# The Kramers–Pasternack recursion and its convergence limit

## Statement

**Premises and notation.** One electron moves in the Coulomb field of a fixed point nucleus of charge $Ze$ and obeys the nonrelativistic Schrödinger equation without spin. Its bound state has principal quantum number $n$ and orbital quantum number $l$, with $0\le l\le n-1$. Lengths are measured in $a=a_0/Z$, where $a_0$ is the Bohr radius, and $x=r/a$. The reduced radial function, normalised by $\int_0^\infty u^2\,dx=1$, is

$$u(x)=C\,x^{l+1}e^{-x/n}\,{}_1F_1\!\left(l+1-n;\,2l+2;\,\frac{2x}{n}\right),\qquad C^2=\frac{2^{2l+2}\,(n+l)!}{n^{2l+4}\,(n-l-1)!\,[(2l+1)!]^2}. \tag{1}$$

The confluent hypergeometric function ${}_1F_1$ is here a polynomial equal to 1 at the origin. The dimensionless moments are

$$M_k=\frac{\langle r^k\rangle}{a^k}=\int_0^\infty x^k u^2\,dx .$$

Since $u^2$ decays exponentially at infinity and starts as $C^2x^{2l+2}$ at the origin, $M_k$ is finite for $k>-2l-3$ and infinite otherwise.

**Recursion.** For real $s>-2l-1$,

$$\frac{s+1}{n^2}\langle r^s\rangle-(2s+1)\,a\,\langle r^{s-1}\rangle+\frac{s}{4}\left[(2l+1)^2-s^2\right]a^2\langle r^{s-2}\rangle=0. \tag{2}$$

The condition on $s$ is the condition that the lowest moment, $\langle r^{s-2}\rangle$, be finite.

**Relation at the limit.** At $s=-2l-1$ the recursion is replaced by an inhomogeneous equation,

$$-\frac{2l}{n^2}M_{-2l-1}+(4l+1)M_{-2l-2}=\frac12(2l+1)^2C^2. \tag{3}$$

**Moments.** For every bound state,

$$M_{-1}=\frac1{n^2},\qquad M_1=\frac{3n^2-l(l+1)}{2},\qquad M_2=\frac{n^2\left[5n^2+1-3l(l+1)\right]}{2}, \tag{4}$$

and, with the second formula restricted to $l\ge1$,

$$M_{-2}=\frac{2}{n^3(2l+1)},\qquad M_{-3}=\frac{M_{-2}}{l(l+1)}. \tag{5}$$

**Reflection.** For integers $k$ with $0\le k\le 2l$,

$$M_{-k-2}=c_k\,M_{k-1},\qquad c_k=\left(\frac2n\right)^{2k+1}\frac{(2l-k)!}{(2l+k+1)!}. \tag{6}$$

Equations (2) to (6) are proved under "Mended derivation".

## A wrong attempt

**The attempt in this section is wrong.** A tilde marks each false value that it produces.

The task is to find $\langle r^2\rangle$ for the 2p state of C$^{5+}$, for which $Z$ = 6 and $a$ = 0.0882 Å. The plan is to start from the inverse moments, pass to a positive power by reflection, and finish with the recursion. The attempt takes a shortcut: the third coefficient of (2) vanishes at $s=-2l-1$, so the three-term relation appears to collapse there to two terms. The steps are written for $l=1$ and any $n\ge2$.

*Step 1.* Equation (5) supplies

$$M_{-2}=\frac{2}{3n^3},\qquad M_{-3}=\frac{1}{3n^3}. \tag{A1}$$

*Step 2.* Put $s=-3$ in (2). The coefficient of $M_{-5}$ is $-\tfrac34(9-9)=0$, so that term is struck out:

$$-\frac{2}{n^2}M_{-3}+5\tilde M_{-4}=0,\qquad \tilde M_{-4}=\frac{2}{15n^5}. \tag{A2}$$

*Step 3.* Reflection with $k=2$, which satisfies $k\le2l$, has $c_2=4/(15n^5)$ and gives

$$\tilde M_1=\frac{15n^5}{4}\,\tilde M_{-4}=\frac12. \tag{A3}$$

*Step 4.* The recursion at $s=2$ gives

$$\tilde M_2=\frac{n^2}{3}\left(5\tilde M_1-\frac52\right)=0. \tag{A4}$$

The wrong answer for the 2p state of C$^{5+}$ is therefore a mean radius of 0.0441 Å and $\langle r^2\rangle=0$.

For an s state the same shortcut is taken at $s=-1$. The coefficient of $M_{-1}$ is then zero, and the coefficient of $M_{-3}$ is $-l(l+1)=0$. Striking out both terms leaves another wrong result,

$$\tilde M_{-2}=0\qquad(l=0). \tag{A5}$$

## The symptom

The mean of a function that is positive for all $r>0$ is positive in a normalised state. Both (A4) and (A5) violate this. The attempt also gives the radius a negative variance,

$$a^2\left(\tilde M_2-\tilde M_1^2\right)=-\frac{a^2}{4}.$$

The Cauchy–Schwarz inequality locates the fault. Applied to the functions $u/x$ and $u/x^2$, both square integrable for $l=1$, it requires $M_{-2}M_{-4}\ge M_{-3}^2$. The values in (A1) and (A2) give instead

$$\frac{M_{-2}\tilde M_{-4}}{M_{-3}^2}=\frac{4}{5n^2}<1,$$

which is 0.20 for $n=2$. The numbers are thus inconsistent after Step 2, before reflection has been used.

## The faulty line

The faulty line is (A2). For $l=1$ the recursion requires $s>-3$, and $s=-3$ does not meet this condition. The integrand of $M_{-5}$ starts as $C^2/x$, so the integral diverges logarithmically. The term that was struck out is zero times infinity. Line (A5) has the same fault: for $l=0$ the recursion requires $s>-1$, and the divergent moment is $\langle r^{-3}\rangle$. Steps 1, 3 and 4 use their formulas within range, and the last two pass on the error of Step 2.

The value of the lost term follows by approaching the limit from the allowed side. Put $s=-2l-1+\delta$ with $\delta>0$. The integrand of $M_{s-2}$ starts as $C^2x^{\delta-1}$, so that as $\delta\to0$

$$M_{s-2}=\frac{C^2}{\delta}+O(1),\qquad \frac s4\left[(2l+1)^2-s^2\right]=-\frac12(2l+1)^2\,\delta+O(\delta^2).$$

The pole cancels the zero, and the product tends to $-\tfrac12(2l+1)^2C^2$. The attempt replaced this nonzero number by zero.

The product levels off as $\delta\to0$, although the moment $M_{s-2}$ grows as $1/\delta$ and its coefficient falls in proportion to $\delta$. The magnitudes of all three are plotted for the 2p state ($n=2$, $l=1$, $s=-3+\delta$). The plateau, $\tfrac92C^2$ = 0.1875, is the size of the term struck out in (A2).

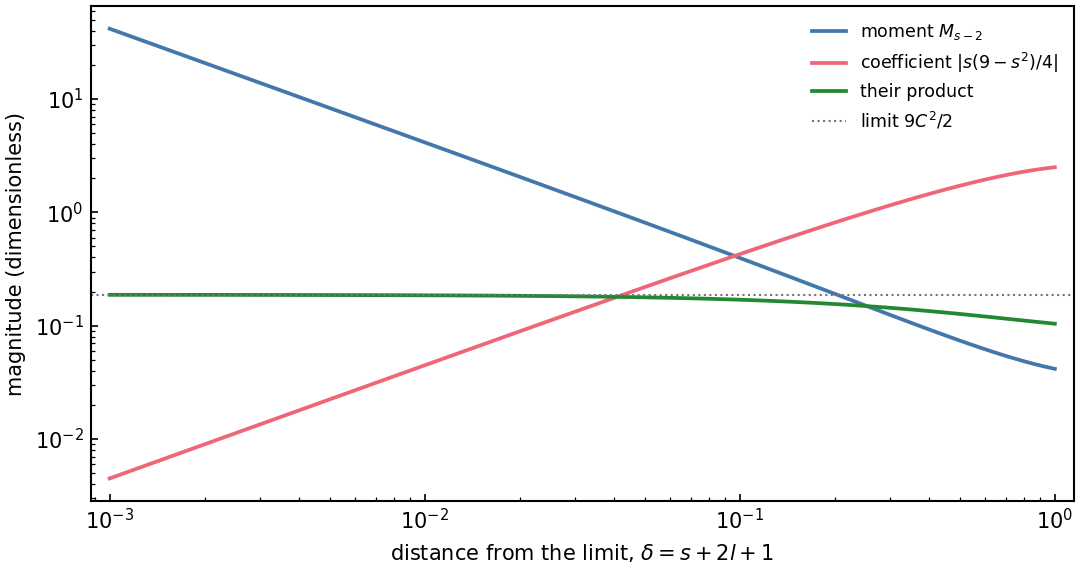

## Mended derivation

### The identity with its boundary term

In the energy unit $\hbar^2/(m_ea^2)$, with $m_e$ the electron mass, the radial Hamiltonian and its eigenvalue are

$$H_l=-\frac12\frac{d^2}{dx^2}+\frac{l(l+1)}{2x^2}-\frac1x,\qquad E=-\frac{1}{2n^2}.$$

With primes for derivatives in $x$, the radial equation reads

$$u''=Qu,\qquad Q=\frac{l(l+1)}{x^2}-\frac2x+\frac1{n^2}.$$

For a function $f(x)$ that is smooth on $x>0$, define

$$G=f\left(u'^2-Qu^2\right)-f'uu'+\frac12f''u^2 .$$

Differentiate and replace $u''$ by $Qu$. The terms in $u'^2$ and in $uu'$ cancel, leaving the hypervirial identity in local form,

$$G'=-\left(2f'Q+fQ'-\frac12f'''\right)u^2.$$

Choose $f=x^{s+1}$. Collecting powers of $x$ and using $4l(l+1)+1=(2l+1)^2$ gives $G'=-2K_su^2$, where

$$K_s=\frac{s+1}{n^2}x^s-(2s+1)x^{s-1}+\frac s4\left[(2l+1)^2-s^2\right]x^{s-2}.$$

Integrate from a cutoff $\varepsilon>0$ to infinity, where $G$ vanishes exponentially. Every integral is then finite for any real $s$, and

$$\int_\varepsilon^\infty K_s\,u^2\,dx=\frac12G(\varepsilon).$$

Near the origin $u=Cx^{l+1}[1+O(x)]$. The leading term of $G$ is $C^2x^{s+2l+1}$ multiplied by

$$(l+1)^2-l(l+1)-(s+1)(l+1)+\frac{s(s+1)}2=\frac s2\,(s-2l-1).$$

Hence

$$\int_\varepsilon^\infty K_s\,u^2\,dx=\frac s4\,(s-2l-1)\,C^2\,\varepsilon^{s+2l+1}+O\!\left(\varepsilon^{s+2l+2}\right). \tag{7}$$

The limit $\varepsilon\to0$ falls into three cases.

- For $s>-2l-1$ the right side vanishes and all three moments converge. Multiplication by $a^s$ gives (2).
- For $s=-2l-1$ the third term of $K_s$ is zero while the cutoff is still in place, and the other two integrals converge. The right side tends to $\tfrac12(2l+1)^2C^2$. This proves (3) and agrees with the lost term found above, moved to the other side.
- For $s<-2l-1$ both sides diverge as $\varepsilon^{s+2l+1}$, and $M_{s-2}$ is infinite with a nonzero coefficient. Equation (2) is then not a relation between finite moments.

### The low moments

The values $s=0,1,2$ are allowed for every $l\ge0$. With $M_0=1$ they give in turn

$$\frac1{n^2}-M_{-1}=0,$$

$$\frac{2}{n^2}M_1-3+l(l+1)M_{-1}=0,$$

$$\frac3{n^2}M_2-5M_1+\frac{4l(l+1)-3}{2}=0.$$

Solving them in this order yields (4). In the first equation the vanishing coefficient multiplies $M_{-2}$, which is finite for every $l\ge0$, so that term is rightly dropped.

The same vanishing coefficient leaves $M_{-2}$ undetermined by these equations. It follows from the Hellmann–Feynman theorem. Treat $l$ as a real parameter greater than $-\tfrac12$ and hold the degree $n-l-1$ of the polynomial in (1) fixed, so that $dn/dl=1$. The theorem requires the boundary term $u\,\partial_lu'-u'\,\partial_lu$ to vanish at the origin, and it does so as $x^{2l+1}$. Then $\langle\partial H_l/\partial l\rangle=dE/dl$ reads

$$\frac{2l+1}{2}M_{-2}=\frac1{n^3},$$

which is the first formula of (5). For $l\ge1$ the value $s=-1$ is allowed and gives $M_{-2}-l(l+1)M_{-3}=0$, which is the second.

### The reflection formula

For $k=0$, equation (6) follows from the values of $M_{-1}$ and $M_{-2}$ just found. Write $L=2l+1$. For $1\le k\le2l$ both $s=-k$ and $s=k-1$ are allowed in (2), and they give

$$\frac k4\left(L^2-k^2\right)M_{-k-2}=(2k-1)M_{-k-1}-\frac{k-1}{n^2}M_{-k},$$

$$\frac k{n^2}M_{k-1}=(2k-1)M_{k-2}-\frac{k-1}4\left[L^2-(k-1)^2\right]M_{k-3}.$$

The constants in (6) obey $c_k/c_{k-1}=4/[n^2(L^2-k^2)]$. Suppose that (6) holds for the indices $k-1$ and $k-2$; for $k=1$ the latter is not needed, because its terms carry the factor $k-1$. The right side of the first equation is then $c_{k-1}$ times the right side of the second. The left sides stand in the same ratio, which gives $M_{-k-2}=c_kM_{k-1}$ and completes the induction.

### The attempt repaired

For $l=1$, equation (1) gives $C^2=4(n^2-1)/(9n^5)$. Equation (3) takes the place of (A2):

$$-\frac2{n^2}M_{-3}+5M_{-4}=\frac92C^2,\qquad M_{-4}=\frac{2\,(3n^2-2)}{15n^5}.$$

Steps 3 and 4, unchanged in form, now give

$$M_1=\frac{3n^2-2}{2},\qquad M_2=\frac52\,n^2\left(n^2-1\right).$$

Both agree with (4), which was obtained without any inverse moment below $M_{-1}$. The Cauchy–Schwarz ratio becomes $4(3n^2-2)/(5n^2)$, which is 2.0 for $n=2$ and satisfies the inequality.

For $l=0$, equation (1) gives $C^2=4/n^3$, and (3) replaces (A5) by

$$M_{-2}=\frac12C^2=\frac2{n^3},$$

in agreement with (5). The moment $\langle r^{-3}\rangle$ of an s state is infinite and does not appear in this relation.

## Size of the error in C$^{5+}$

For a p state, omitting the boundary term lowers $M_{-4}$ by $9C^2/10$. Step 3 multiplies this deficit by $15n^5/4$, and Step 4 multiplies it by $5n^2/3$. Therefore

$$M_2-\tilde M_2=\frac{45}{8}\,n^7C^2=\frac52\,n^2\left(n^2-1\right)=M_2 .$$

Along this route the omitted term carries the whole of $\langle r^2\rangle$. The wrong values of $\langle r^{-4}\rangle$ and $\langle r\rangle$ are each $1/(3n^2-2)$ of the correct ones, which is a tenth for $n=2$. For the 2p state of C$^{5+}$, under the premises stated at the start, the values are:

| Quantity | Wrong attempt | Correct value |
|---|---|---|
| $\langle r^{-4}\rangle$ in Å$^{-4}$ | 68.9 | 689 |
| $\langle r\rangle$ in Å | 0.0441 | 0.441 |
| $\langle r^2\rangle$ in Å$^2$ | 0 | 0.233 |
| $\langle r^2\rangle-\langle r\rangle^2$ in Å$^2$ | −0.00194 | 0.0389 |

For s states the slip loses the whole of $\langle r^{-2}\rangle$, which is 257 Å$^{-2}$ for 1s and 32.1 Å$^{-2}$ for 2s. That error does not pass through the equations at $s=0,1,2$, because $M_{-2}$ enters them with coefficient zero. They give $\langle r^2\rangle$ = 0.0233 Å$^2$ for 1s and 0.327 Å$^2$ for 2s.

For the 2p state the correct result is $\langle r^2\rangle$ = 30 $a^2$ = 0.233 Å$^2$, a root-mean-square radius of 0.483 Å, where the attempt gave zero.